\section*{Dipolar truncation in a three-spin system: comments with problems}

\noindent\textbf{Conventions.} The three spins have $I=\tfrac12$, Hamiltonians are in angular frequency units, and $I_j^\pm=I_{jx}\pm iI_{jy}$. With $U=e^{-iHt}$, the transfer of longitudinal polarisation from spin $j$ to spin $k$ is
\begin{equation}
T_{jk}(t)=\frac{\mathrm{Tr}\,(I_{kz}\,U I_{jz}U^\dagger)}{\mathrm{Tr}\,(I_{jz}^2)} .
\end{equation}
Relaxation is left out throughout.

\subsection*{Comment 1. To the line ``the Jordan--Wigner transformation makes the Hamiltonian bilinear''}

\textbf{Problem.} Spin 1 is coupled to spins 2 and 3 by
\begin{equation}
H=\omega_{12}(I_{1x}I_{2x}+I_{1y}I_{2y})+\omega_{13}(I_{1x}I_{3x}+I_{1y}I_{3y}),
\end{equation}
with $\omega_{12},\omega_{13}>0$. Find an order of the spins in which $H$ is bilinear in fermions, and derive $T_{13}$ and $T_{23}$.

\textbf{Solution.} Put the hub in the middle, in the order 2, 1, 3:
\begin{equation}
c_2=I_2^-,\qquad c_1=(-2I_{2z})I_1^-,\qquad c_3=(-2I_{2z})(-2I_{1z})I_3^- .
\end{equation}
Both couplings now join neighbours. Since $(2I_{2z})^2=1$ and $I_1^+(-2I_{1z})=I_1^+$, one finds $c_1^\dagger c_3=I_1^+I_3^-$, and likewise $c_1^\dagger c_2=I_1^+I_2^-$. A coupling between 2 and 3 would keep a string, because $c_2^\dagger c_3=-2I_{1z}I_2^+I_3^-$. Without it,
\begin{equation}
H=\sum_{jk}h_{jk}c_j^\dagger c_k,\qquad
h=\frac12\begin{pmatrix}0&\omega_{12}&\omega_{13}\\ \omega_{12}&0&0\\ \omega_{13}&0&0\end{pmatrix}.
\end{equation}
The Heisenberg equation gives $c_j(t)=\sum_k V_{jk}c_k$ with $V=e^{-iht}$. Insert this in $I_{jz}=c_j^\dagger c_j-\tfrac12$. In the trace with $I_{kz}$ the cross terms $c_l^\dagger c_m$, $l\neq m$, vanish, so that $T_{kj}=|V_{jk}|^2$. This holds for the full eight-dimensional space, not just for states with one spin up.

With $W^2=\omega_{12}^2+\omega_{13}^2$ the matrix obeys $h^3=(W/2)^2h$, and its exponential series closes:
\begin{equation}
V=1-\frac{2i}{W}\sin\frac{Wt}{2}\,h-\frac{4}{W^2}\Bigl(1-\cos\frac{Wt}{2}\Bigr)h^2 .
\end{equation}
From $h_{31}=\omega_{13}/2$ and $(h^2)_{32}=\omega_{12}\omega_{13}/4$ follow
\begin{equation}
T_{13}=\Bigl(\frac{\omega_{13}}{W}\Bigr)^2\sin^2\frac{Wt}{2},\qquad
T_{23}=\Bigl(\frac{\omega_{12}\omega_{13}}{W^2}\Bigr)^2\Bigl(1-\cos\frac{Wt}{2}\Bigr)^2 .
\end{equation}

\subsection*{Comment 2. To the line ``the strong coupling truncates the weak one''}

\textbf{Problem.} Let $r=\omega_{13}/\omega_{12}$. Find the largest values of $T_{13}$ and $T_{23}$ over all times. Does the strong coupling slow the first growth of $T_{13}$?

\textbf{Solution.} The maxima lie at $Wt=\pi$ and $Wt=2\pi$:
\begin{equation}
T_{13}^{\max}=\frac{r^2}{1+r^2}\le r^2,\qquad
T_{23}^{\max}=\frac{4r^2}{(1+r^2)^2}\le 4r^2 .
\end{equation}
Both caps are of order $r^2$ for small $r$. At short times
\begin{equation}
T_{13}\simeq\Bigl(\frac{\omega_{13}t}{2}\Bigr)^2,\qquad
T_{23}\simeq\Bigl(\frac{\omega_{12}\omega_{13}t^2}{8}\Bigr)^2 ,
\end{equation}
so the leading growth of $T_{13}$ does not contain $\omega_{12}$. The strong coupling ends the growth early, at $t=\pi/W$, whereas an isolated pair grows until $t=\pi/\omega_{13}$ and reaches 1.

\subsection*{Comment 3. To the line ``the same holds for double-quantum recoupling''}

\textbf{Problem.} Replace the planar form by the double-quantum form and admit all three couplings, each with its own phase:
\begin{equation}
H=\frac12\sum_{j<k}\omega_{jk}\bigl(e^{i\varphi_{jk}}I_j^+I_k^++e^{-i\varphi_{jk}}I_j^-I_k^-\bigr),\qquad \omega_{jk}\ge0 .
\end{equation}
Find $T_{jk}$ for $j\neq k$.

\textbf{Solution.} Let $|0\rangle=|\alpha\alpha\alpha\rangle$, and let $|l\rangle$ have spin $l$ in $\alpha$ and the other two in $\beta$. These four states form a closed block. No two of the states $|1\rangle,|2\rangle,|3\rangle$ are coupled to each other, since that would take a flip-flop. With $\Omega^2=\omega_{12}^2+\omega_{13}^2+\omega_{23}^2$ the block is
\begin{equation}
H=\frac{\Omega}{2}\bigl(|v\rangle\langle0|+|0\rangle\langle v|\bigr),\qquad
|v\rangle=\sum_l v_l|l\rangle,\qquad |v_l|=\frac{\omega_{jk}}{\Omega},
\end{equation}
where $j,k$ are the two spins other than $l$. Hence $|0\rangle$ and $|v\rangle$ form a two-level system. Write $C=\cos(\Omega t/2)$ and $S=\sin(\Omega t/2)$. The transition probabilities are
\begin{equation}
P_{00}=C^2,\qquad P_{0l}=P_{l0}=S^2|v_l|^2,\qquad P_{jk}=(1-C)^2|v_j|^2|v_k|^2\quad(j\neq k).
\end{equation}
The phases have dropped out. The remaining four states are the spin-inverted copy and contribute equally to the trace.

In state $a$ of the block, $I_{jz}$ has the value $-\tfrac12+\delta_{a0}+\delta_{aj}$. Rows and columns of $P$ sum to 1, so the constant parts give $1-2=-1$, and
\begin{equation}
T_{jk}=-1+P_{00}+P_{0k}+P_{j0}+P_{jk}.
\end{equation}
With $|v_j|^2+|v_k|^2=1-|v_l|^2$ this becomes
\begin{equation}
T_{jk}=-\Bigl(\frac{\omega_{jk}}{\Omega}\Bigr)^2\sin^2\frac{\Omega t}{2}
+\Bigl(\frac{\omega_{jl}\,\omega_{kl}}{\Omega^2}\Bigr)^2\Bigl(1-\cos\frac{\Omega t}{2}\Bigr)^2 .
\end{equation}
The first term is the direct transfer, the second the relay through spin $l$. For $\omega_{23}=0$ the two results of Comment 1 return, with the sign of $T_{13}$ reversed. Since the two terms have opposite signs,
\begin{equation}
-\Bigl(\frac{\omega_{jk}}{\Omega}\Bigr)^2\le T_{jk}\le 4\Bigl(\frac{\omega_{jl}\,\omega_{kl}}{\Omega^2}\Bigr)^2 .
\end{equation}
In particular $-(\omega_{13}/\omega_{12})^2\le T_{13}\le4(\omega_{23}/\omega_{12})^2$. The truncation by $\omega_{12}$ survives the third coupling, but the positive cap on $T_{13}$ is set by $\omega_{23}$.

\subsection*{Comment 4. To the line ``POST-C7 scales the coupling by a constant times $\sin2\beta$''}

\textbf{Problem.} A POST-C7 cycle has seven elements $(\pi/2)_{\phi}(2\pi)_{\phi+\pi}(3\pi/2)_{\phi}$ in two rotor periods, with $\phi=2\pi p/7$ for $p=0,\dots,6$ and nutation frequency $7\omega_r$. The dipolar coupling of a pair is
\begin{equation}
H_D=b\,P_2(\cos\vartheta(t))\,(3I_{jz}I_{kz}-\mathbf I_j\!\cdot\!\mathbf I_k),\qquad b=-\frac{\mu_0\gamma^2\hbar}{4\pi r_{jk}^3}.
\end{equation}
Here $\vartheta$ is the angle between the internuclear vector and the static field, and $\beta$ that between this vector and the rotor axis. Find $\omega_{jk}$ to first order in $b/\omega_r$.

\textbf{Solution.} At the magic angle, with rotor phase $\psi=\omega_rt+\psi_0$,
\begin{equation}
P_2(\cos\vartheta)=\frac{1}{\sqrt2}\sin2\beta\cos\psi+\frac12\sin^2\!\beta\cos2\psi .
\end{equation}
In the frame of the pulses, a part of coherence order $\mu$ carries $e^{-i\mu\phi}$. The rotor harmonic $e^{im\psi}$ gains the phase $4\pi m/7$ per element. The sum over $p$ vanishes unless $2m-\mu$ is a multiple of 7. For $m=\pm1,\pm2$ and $|\mu|\le2$ this leaves $(m,\mu)=(1,2)$ and $(-1,-2)$, that is, double-quantum terms with the $\sin2\beta$ harmonic.

Let $\theta$ be the net nutation angle within an element. The coefficient of $I_j^+I_k^+$ in the rotated spin operator is $-\tfrac34\sin^2\theta\,e^{-2i\phi}$. If $u=7\omega_rt$ runs from 0 to $4\pi$ over an element, $\theta$ equals $u$, then $\pi-u$, then $u-4\pi$, so $\sin^2\theta=\sin^2u$ in all three pulses. The mean over an element has the modulus
\begin{equation}
\frac1{4\pi}\left|\int_0^{4\pi}\!\sin^2u\;e^{iu/7}\,du\right|=\frac{343\sin(2\pi/7)}{195\,\pi}.
\end{equation}
The harmonic $e^{i\psi}$ has the amplitude $\sin2\beta/(2\sqrt2)$, and $\omega_{jk}/2$ is the modulus of the averaged coefficient. Therefore
\begin{equation}
\omega_{jk}=\kappa\,|b\sin2\beta|,\qquad
\kappa=\frac{3}{4\sqrt2}\,\frac{343\sin(2\pi/7)}{195\,\pi}=0.232.
\end{equation}
The azimuth $\psi_0$ and the sign of $b\sin2\beta$ enter the phase $\varphi_{jk}$ alone, and by Comment 3 they do not affect the transfer.

\subsection*{Comment 5. To the line ``apply this to $^{13}$C$_3$ malonic acid''}

\textbf{Problem.} In HOOC--CH$_2$--COOH let spin 1 be the methylene carbon, and spins 2 and 3 the carboxyl carbons. Take a model with equal C--C distances, an assumed bonded coupling $|b|/2\pi=2000$ Hz and an assumed C--C--C angle $\chi=110^\circ$. The rotor turns at 10000 Hz. Its axis lies in the C--C--C plane, at an angle $\delta$ from the bisector of $\chi$ towards carbon 2. Proton couplings, chemical shifts and $J$ couplings are left out. Find the transfers for $\delta=0$ and for $\delta=30^\circ$.

\textbf{Solution.} The bonded vectors make the angles $\chi/2\mp\delta$ with the rotor axis. The vector from 2 to 3 makes the angle $90^\circ+\delta$ and is longer than a bond by the factor $2\sin(\chi/2)$. Thus
\begin{equation}
\omega_{12}=\kappa|b\sin(\chi-2\delta)|,\quad
\omega_{13}=\kappa|b\sin(\chi+2\delta)|,\quad
\omega_{23}=\frac{\kappa|b\sin2\delta|}{(2\sin(\chi/2))^3}.
\end{equation}

For $\delta=0$ the carboxyl--carboxyl coupling vanishes and $\omega_{12}=\omega_{13}$. Then $T_{13}$ falls to $-\tfrac12$ at $\Omega t=\pi$, and $T_{23}$ rises to 1 at $\Omega t=2\pi$: there is no truncation. For axes in this plane $\omega_{23}=0$ requires $\sin2\delta=0$, which makes the bonded couplings equal. Unequal bonded couplings therefore come with a finite $\omega_{23}$, and the formula of Comment 3 is needed.

For $\delta=30^\circ$ one finds $\Omega/2\pi=376$ Hz. One cycle lasts two rotor periods, so 7 cycles take 1.40 ms and 13 cycles take 2.60 ms. The table gives the transfers at these times and the bounds of Comment 3.

\begin{center}
\begin{tabular}{lccccc}
pair & $\omega_{jk}/2\pi$ (Hz) & $T_{jk}$, 7 cycles & $T_{jk}$, 13 cycles & lower bound & upper bound\\ \hline
1, 2 & $356$ & $-0.886$ & $0.006$ & $-0.895$ & $0.011$\\
1, 3 & $80.6$ & $0.016$ & $0.211$ & $-0.046$ & $0.212$\\
2, 3 & $91.4$ & $-0.010$ & $0.164$ & $-0.059$ & $0.165$
\end{tabular}
\end{center}

After 7 cycles the strong pair 1, 2 dominates, while in both weak pairs the direct and relayed terms oppose each other. After 13 cycles $T_{13}$ is positive. An isolated pair would give $T_{13}=-\sin^2(\omega_{13}t/2)\le0$, so this positive transfer from the methylene carbon to carboxyl carbon 3 is a relay through carboxyl carbon 2. Its ceiling in this orientation is $4(\omega_{12}\omega_{23}/\Omega^2)^2=0.212$, however long the mixing lasts.

The transfer $T_{13}$ first dips below zero, then turns positive and peaks at $t=2\pi/\Omega=2.66$ ms, where the direct term vanishes and the relay alone remains. The curves show $T_{13}$ and its two terms from Comment 3 against the mixing time, for $\delta=30^\circ$ and the couplings in the table.

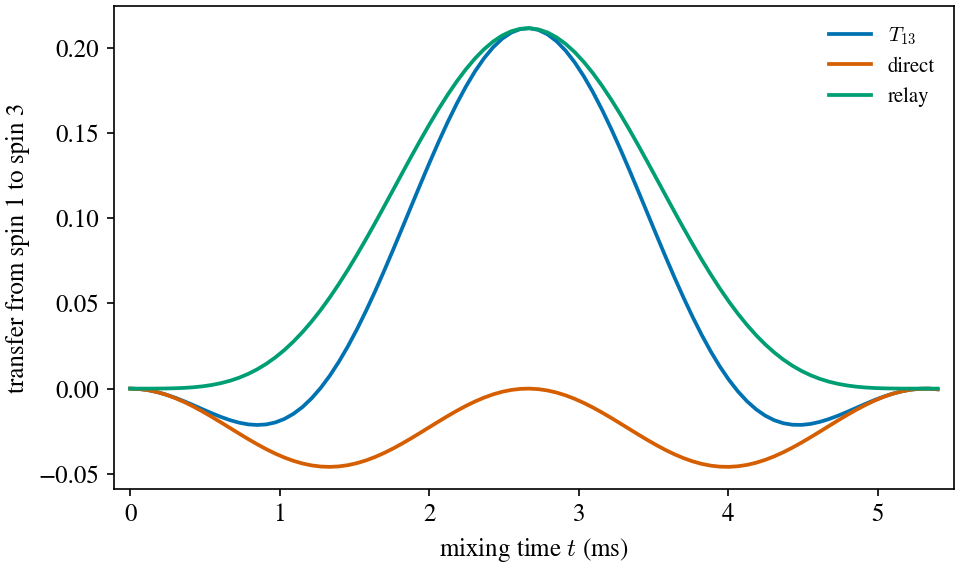

